# Truncation error of a displaced density

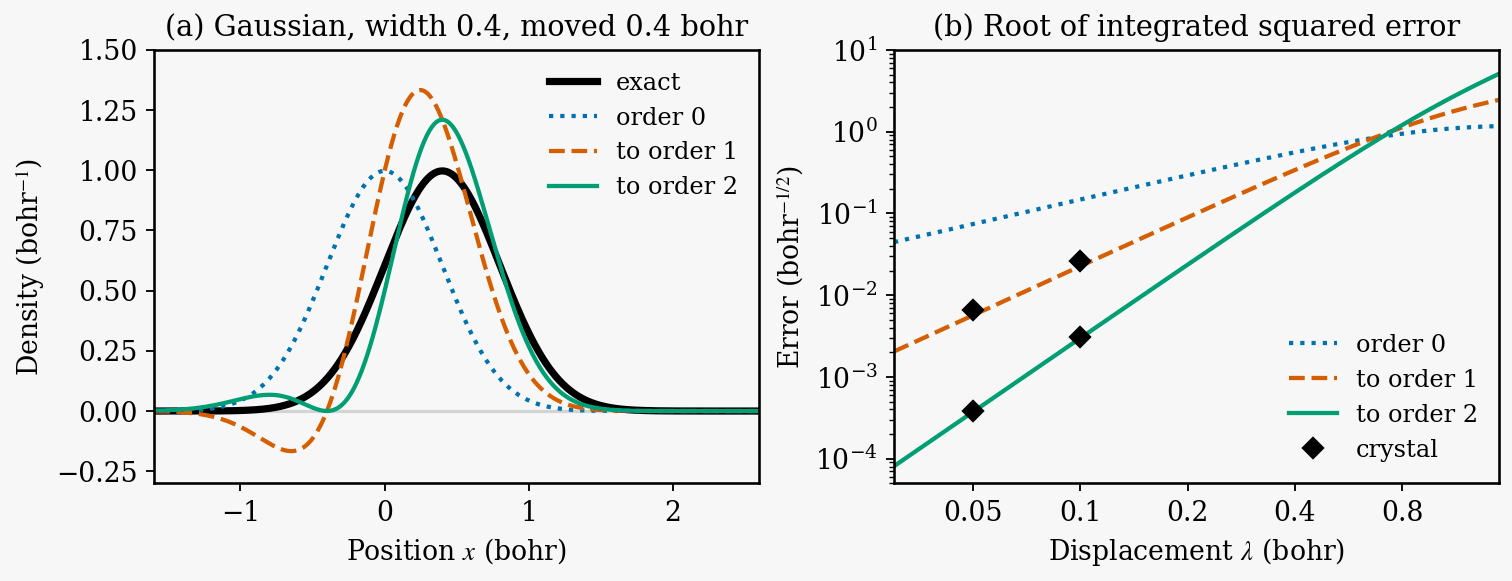

When a density $n(x)$ is carried rigidly through a distance $\lambda$, it can be expanded about its old position:

$$n(x-\lambda)=n-\lambda n'+\tfrac12\lambda^2n''-\dots$$

If the series stops after order $m$, the error at small $\lambda$ grows as $\lambda^{m+1}$. On the logarithmic axes of panel (b), this power is the slope. Halving a small displacement therefore divides the errors of the dotted, dashed and solid curves by about 2, 4 and 8.

The curves belong to a Gaussian of unit area and standard deviation $c=0.4$ bohr. The diamonds come from self-consistent calculations on a one-dimensional model crystal in which one of the two atoms per cell is displaced. Its electrons rearrange instead of moving rigidly, yet each pair of diamonds rises with nearly the same power as the curve beside it. The powers are general for a smooth response; the heights depend on the system.

**Range of use.** Follow the three curves to the right until they meet, and divide that displacement by $c$. The result, a little under two widths, is where the added terms stop paying: beyond it, order 2 is the worst of the three. This is not a radius of convergence. The Gaussian series converges for every $\lambda$, but larger displacements need more terms before it improves. Panel (a) shows a move of exactly one width. There the first-order density still has the correct area, but is negative on the left.

**Transfer to another width.** For unit-area Gaussians, the error has the form

$$\text{error}=c^{-1/2}F_m(\lambda/c),$$

where $F_m$ is the same function for all widths. Take $c=0.8$ bohr and $\lambda=0.2$ bohr. The ratio $\lambda/c=0.25$ corresponds to 0.1 bohr in panel (b). Read the solid curve there and divide by $\sqrt2$, because the width has doubled: the second-order error is about $2\times10^{-3}$ bohr$^{-1/2}$. The meeting region of the curves moves to twice its plotted displacement.